\section*{Runaway current of a metal line}

\textbf{Conventions.} A line at uniform temperature sits on a chip held at a fixed temperature. Its rise above the chip is $u$, its resistance is $R=R_0(1+au)$ with $a>0$, and $R_0$ is the resistance at $u=0$. All Joule heat leaves through a constant thermal resistance $R_t$, so a steady power $P$ gives $u=R_tP$. States with $R>0$ are admitted. Two abbreviations are used throughout:
\begin{equation}
r=\frac{R}{R_0}=1+au,\qquad \lambda=aI^2R_0R_t .
\end{equation}

\subsection*{Problem 1: steady rise under constant current}
Find the steady rise at current $I$ and the range of currents for which it exists.

\textbf{Solution.} The power is $I^2R$. The balance reads
\begin{equation}
u=R_tI^2R_0(1+au).
\label{eq:balance}
\end{equation}
Collecting the terms in $u$ gives $u(1-aI^2R_0R_t)=I^2R_0R_t$, hence
\begin{equation}
u=\frac{I^2R_0R_t}{1-aI^2R_0R_t},\qquad r=\frac{1}{1-\lambda}.
\label{eq:uI}
\end{equation}
For $\lambda<1$ this is finite and non-negative. As $\lambda\to1$ from below it diverges. The critical current is therefore
\begin{equation}
I_c=\frac{1}{\sqrt{aR_0R_t}},\qquad \lambda=\frac{I^2}{I_c^2}.
\label{eq:Ic}
\end{equation}
At $\lambda=1$ equation \eqref{eq:balance} reduces to $0=I^2R_0R_t$ and has no solution. For $\lambda>1$ the formula gives $r<0$, which is not admitted. A steady state exists for $I<I_c$ and for no larger current.

The same threshold follows from counting the feedback. Start with the rise $u_1=I^2R_0R_t$ that the cold resistance would produce. It raises the resistance by the fraction $au_1=\lambda$, which adds a rise $\lambda u_1$. This adds $\lambda^2u_1$, and so on:
\begin{equation}
u=u_1(1+\lambda+\lambda^2+\dots).
\end{equation}
The geometric series converges for $0\le\lambda<1$ and its sum is \eqref{eq:uI}. Thus $\lambda$ is the gain of one pass round the electrothermal loop.

\subsection*{Problem 2: what happens in time}
Give the line a constant heat capacity $C$. The current $I$ is switched on at $t=0$ with $u=0$. Find $u(t)$ below, at and above $I_c$, and the time needed to reach a given rise.

\textbf{Solution.} Stored heat changes at the rate
\begin{equation}
C\frac{du}{dt}=I^2R_0(1+au)-\frac{u}{R_t}.
\end{equation}
Multiply by $R_t$ and set $\tau_0=R_tC$:
\begin{equation}
\tau_0\frac{du}{dt}=\frac{\lambda}{a}+(\lambda-1)u .
\label{eq:ode}
\end{equation}
This is linear. With $u(0)=0$ and $\lambda\ne1$,
\begin{equation}
u(t)=\frac{\lambda}{a}\,\frac{e^{(\lambda-1)t/\tau_0}-1}{\lambda-1}.
\label{eq:ut}
\end{equation}
The three cases are:
\begin{itemize}
\item $\lambda<1$: the exponential decays and $u$ tends to \eqref{eq:uI}. The time constant is $\tau_I=\tau_0/(1-\lambda)=\tau_0r$, with $r$ taken at the steady state. It diverges at $I_c$ together with the rise.
\item $\lambda=1$: the limit of \eqref{eq:ut} is $u=t/(a\tau_0)$, a linear growth without bound.
\item $\lambda>1$: the rise grows exponentially with time constant $\tau_0/(\lambda-1)$.
\end{itemize}
Solving \eqref{eq:ut} for the time gives, for $\lambda>1$,
\begin{equation}
t=\frac{\tau_0}{\lambda-1}\ln\!\left(1+\frac{\lambda-1}{\lambda}\,au\right).
\label{eq:time}
\end{equation}
Every finite rise is reached in a finite time. The missing steady state is thus a runaway. The heat capacity sets its speed and does not enter $I_c$.

\subsection*{Problem 3: constant voltage}
The same line is held at voltage $V$. Show that one steady state exists for every $V$, that it is stable, and that its current stays below $I_c$. Compare its sensitivity to the drive with that under constant current.

\textbf{Solution.} The power is now $V^2/R$, which falls as the line heats. Put
\begin{equation}
w=\frac{aR_tV^2}{R_0}.
\end{equation}
The balance $u=R_tV^2/(R_0r)$, multiplied by $ar$, becomes
\begin{equation}
r(r-1)=w .
\end{equation}
One root is negative for $V\ne0$ and is not admitted. The other is
\begin{equation}
r=\frac{1+\sqrt{1+4w}}{2},\qquad
u=\frac{-1+\sqrt{1+4aR_tV^2/R_0}}{2a}.
\label{eq:uV}
\end{equation}
It is finite for every finite $V$.

\emph{Stability.} With heat capacity $C$,
\begin{equation}
\tau_0\frac{dr}{dt}=\frac{w}{r}-(r-1).
\end{equation}
The right side decreases with $r$ for all $r>0$. It is positive below the root and negative above it, so $r$ approaches the root from either side. Its slope at the root, with $w=r(r-1)$, is $-(2r-1)/r$. Small deviations decay with
\begin{equation}
\tau_V=\tau_0\,\frac{r}{2r-1}.
\end{equation}
For $r>1$ this is shorter than $\tau_0$, whereas $\tau_I=\tau_0r$ is longer.

\emph{Current.} In any steady state, whatever the source, $u=R_tI^2R_0r$. Multiplication by $a$ gives $r-1=\lambda r$, so
\begin{equation}
\frac{I^2}{I_c^2}=\frac{r-1}{r}<1 .
\label{eq:fraction}
\end{equation}
As $V$ grows, $r$ grows without bound and the steady current approaches $I_c$ from below. The critical current is the horizontal asymptote of the steady current--voltage curve.

\emph{Sensitivity.} Under constant current $au=\lambda/(1-\lambda)$ with $\lambda\propto I^2$. Under constant voltage $r(r-1)\propto V^2$. Logarithmic differentiation gives
\begin{equation}
\frac{d\ln u}{d\ln I}=2r,\qquad
\frac{d\ln u}{d\ln V}=\frac{2r}{2r-1}.
\label{eq:sens}
\end{equation}
Both equal 2 at small rise. With heating, the first grows without bound and the second falls towards 1.

\subsection*{Problem 4: source with series resistance}
A source of open-circuit voltage $V_s$ feeds the line through a resistance $R_s$ that does not heat the line. Show that the steady state is unique and stable for every finite $R_s$. Then recover the runaway as $R_s\to\infty$ at fixed short-circuit current $I_s=V_s/R_s$.

\textbf{Solution.} Let $s=R_s/R_0$ and $w=aR_tV_s^2/R_0$. The current is $V_s/[R_0(r+s)]$, and
\begin{equation}
\tau_0\frac{dr}{dt}=\frac{wr}{(r+s)^2}-(r-1)
=\frac{r}{(r+s)^2}\,[\,w-W(r)\,],
\end{equation}
\begin{equation}
W(r)=\frac{(r-1)(r+s)^2}{r}.
\end{equation}
For $r>1$,
\begin{equation}
\frac{d\ln W}{dr}=\frac{1}{r(r-1)}+\frac{2}{r+s}>0 .
\end{equation}
Hence $W$ rises steadily from 0 at $r=1$ to infinity and meets each $w>0$ once. Below the crossing $dr/dt>0$, above it $dr/dt<0$. The state is unique and stable. Linearising at the crossing gives
\begin{equation}
\tau=\tau_0\,\frac{r(r+s)}{2r^2-r+s},
\end{equation}
which becomes $\tau_V$ for $s=0$ and $\tau_I$ for $s\to\infty$ at fixed $r$.

Now fix $\lambda_s=I_s^2/I_c^2$. Since $V_s=I_sR_s$, $w=\lambda_ss^2$ and the steady state obeys
\begin{equation}
(r-1)\left(1+\frac{r}{s}\right)^2=\lambda_s r .
\label{eq:load}
\end{equation}
The limit $s\to\infty$ has three forms:
\begin{itemize}
\item $\lambda_s<1$: since $r-1\le\lambda_sr$, $r$ stays below $1/(1-\lambda_s)$. Then $r/s\to0$ and $r\to1/(1-\lambda_s)$, the result of Problem 1.
\item $\lambda_s=1$: put $r=y\sqrt{s}$. The difference of the two sides of \eqref{eq:load} tends to $2y^2-1$, which changes sign at $y=1/\sqrt2$. Hence $r\simeq\sqrt{s/2}$.
\item $\lambda_s>1$: put $r=\eta s$ and divide by $s$. The limit is $\eta(1+\eta)^2=\lambda_s\eta$, so $r\simeq s(\sqrt{\lambda_s}-1)$.
\end{itemize}
At and above $I_c$ the final rise is finite for each finite $R_s$ and grows without bound with $R_s$. The divergence belongs to the ideal current source.

The limit $s\to\infty$ of \eqref{eq:load} is illustrated by its solution $r$, plotted against $\lambda_s$ with $s=R_s/R_0$ held fixed along each curve. Well below $\lambda_s=1$ the curves draw together as $s$ grows, towards the finite result of Problem 1. Above $\lambda_s=1$ they fan out, each still finite but higher for larger $s$.

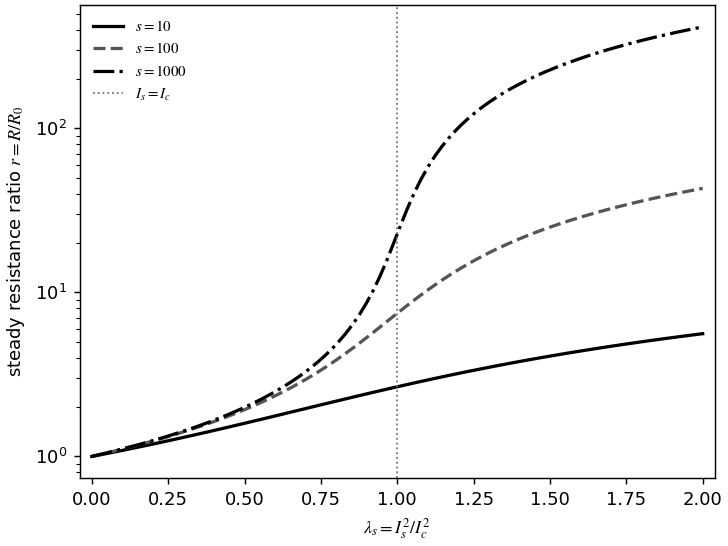

\subsection*{Problem 5: a line with cold ends}
Drop the uniform temperature. A line of length $L$ loses heat $gu$ per unit length to the chip and conducts heat along itself with $K$, the product of thermal conductivity and cross-section. Its ends $z=\pm L/2$ are held at $u=0$. Find the critical current.

\textbf{Solution.} Let $q=I^2R_0/L$ be the heating per length at $u=0$. In the steady state
\begin{equation}
K\frac{d^2u}{dz^2}-gu+q(1+au)=0 .
\label{eq:fin}
\end{equation}
With $R>0$ locally, $u$ cannot be negative: at a negative interior minimum $u''\ge0$, while \eqref{eq:fin} gives $Ku''=gu-q(1+au)<0$.

Multiply \eqref{eq:fin} by $\varphi=\cos(\pi z/L)$ and integrate over the line. Two partial integrations, with $u=\varphi=0$ at the ends, turn $\int u''\varphi\,dz$ into $-(\pi/L)^2\int u\varphi\,dz$. Thus
\begin{equation}
\left(aq-g-\frac{\pi^2K}{L^2}\right)\int u\varphi\,dz+q\int\varphi\,dz=0 .
\end{equation}
Both integrals are non-negative and the second is positive. The bracket must be negative, so a steady state requires
\begin{equation}
aq<g+\frac{\pi^2K}{L^2}.
\label{eq:cond}
\end{equation}
To see the divergence at this bound, take $aq>g$ and set $m^2=(aq-g)/K$. The solution is
\begin{equation}
u(z)=\frac{q}{Km^2}\left[\frac{\cos mz}{\cos(mL/2)}-1\right].
\end{equation}
It is non-negative for $0<mL<\pi$ and diverges inside the line as $mL\to\pi$, which is equality in \eqref{eq:cond}.

Without conduction along the line, $R_t=1/(gL)$ and $aq=g$ reproduces $I_c$ of \eqref{eq:Ic}. With cold ends the critical current is
\begin{equation}
I_d=I_c\sqrt{1+\frac{\pi^2K}{gL^2}} .
\label{eq:Id}
\end{equation}

\subsection*{Problem 6: thin-film heater on a test chip}
A platinum thin-film heater is represented by a model metal line of length $L=$ 200\,$\mu$m, width $b=$ 10\,$\mu$m and thickness $h=$ 100\,nm on an oxide of thickness $d=$ 1\,$\mu$m. Assumed parameters of the model are:
\begin{itemize}
\item film resistivity at chip temperature $\rho_0=$ 0.2\,$\Omega\,\mu$m,
\item temperature coefficient $a=$ 0.003\,K$^{-1}$,
\item oxide conductivity $k_o=$ 1\,W/(m\,K),
\item film conductivity $k_f=$ 50\,W/(m\,K),
\item heat capacity $C=$ 2 × 10⁻⁹\,J/K.
\end{itemize}
Heat flows straight down through the oxide and the top is insulated. The numbers below are those of this model.

(a) Find the critical current and its shift by cold ends. (b) Find the current and voltage for a rise of 100\,K, and the sensitivities there. (c) A supply is set to 150\,mA with a voltage limit of 8\,V. It delivers the set current until the limit is reached and the limiting voltage afterwards. Follow the heater from switch-on. Use uniform temperature in (b) and (c).

\textbf{Solution (a).} The geometry gives
\begin{equation}
R_0=\frac{\rho_0L}{bh},\qquad R_t=\frac{d}{k_obL}.
\end{equation}
Here $R_0=$ 40\,$\Omega$ and $R_t=$ 500\,K/W. The length cancels in their product:
\begin{equation}
I_c=b\sqrt{\frac{k_oh}{a\rho_0d}} .
\end{equation}
The critical current is 129\,mA. It is proportional to the width and independent of the length. For cold ends, $K=k_fbh$ and $g=k_ob/d$ in \eqref{eq:Id} raise it by 0.0617\,\%.

\textbf{Solution (b).} Equation \eqref{eq:fraction} gives the current for a chosen rise:
\begin{equation}
I=I_c\sqrt{\frac{au}{1+au}},\qquad V=IR_0(1+au).
\end{equation}
For the target rise, $r=$ 1.30, $I=$ 62.0\,mA and $V=$ 3.22\,V. The current is 48.0\,\% of $I_c$. By \eqref{eq:sens}, a small relative change of drive is multiplied in the relative change of $u$ by 2.60 under constant current and by 1.62 under constant voltage. The relaxation times at this point are $\tau_I=$ 1300\,ns and $\tau_V=$ 812\,ns.

\textbf{Solution (c).} The set current exceeds $I_c$, with $\lambda=$ 1.35. The cold heater needs 6\,V, which is below the limit $V_m$, so the supply starts as a current source and the heater runs away. The limit is reached when
\begin{equation}
r_1=\frac{V_m}{IR_0},
\end{equation}
that is at $r_1=$ 1.33 and a rise of 111\,K. Equation \eqref{eq:time} puts this 237\,ns after switch-on.

From then on the voltage is constant. At the changeover $w=aR_tV_m^2/R_0=\lambda r_1^2$. Since $\lambda>1$, $w>r_1(r_1-1)$, so the voltage-driven steady state lies at a larger $r$. The heater continues to warm and its current falls below the set value. By \eqref{eq:uV} it settles at $r=$ 2.13, a rise of 376\,K, with a current of 94.0\,mA. This final current lies below $I_c$, as \eqref{eq:fraction} requires. The voltage limit has turned a runaway into a finite steady state.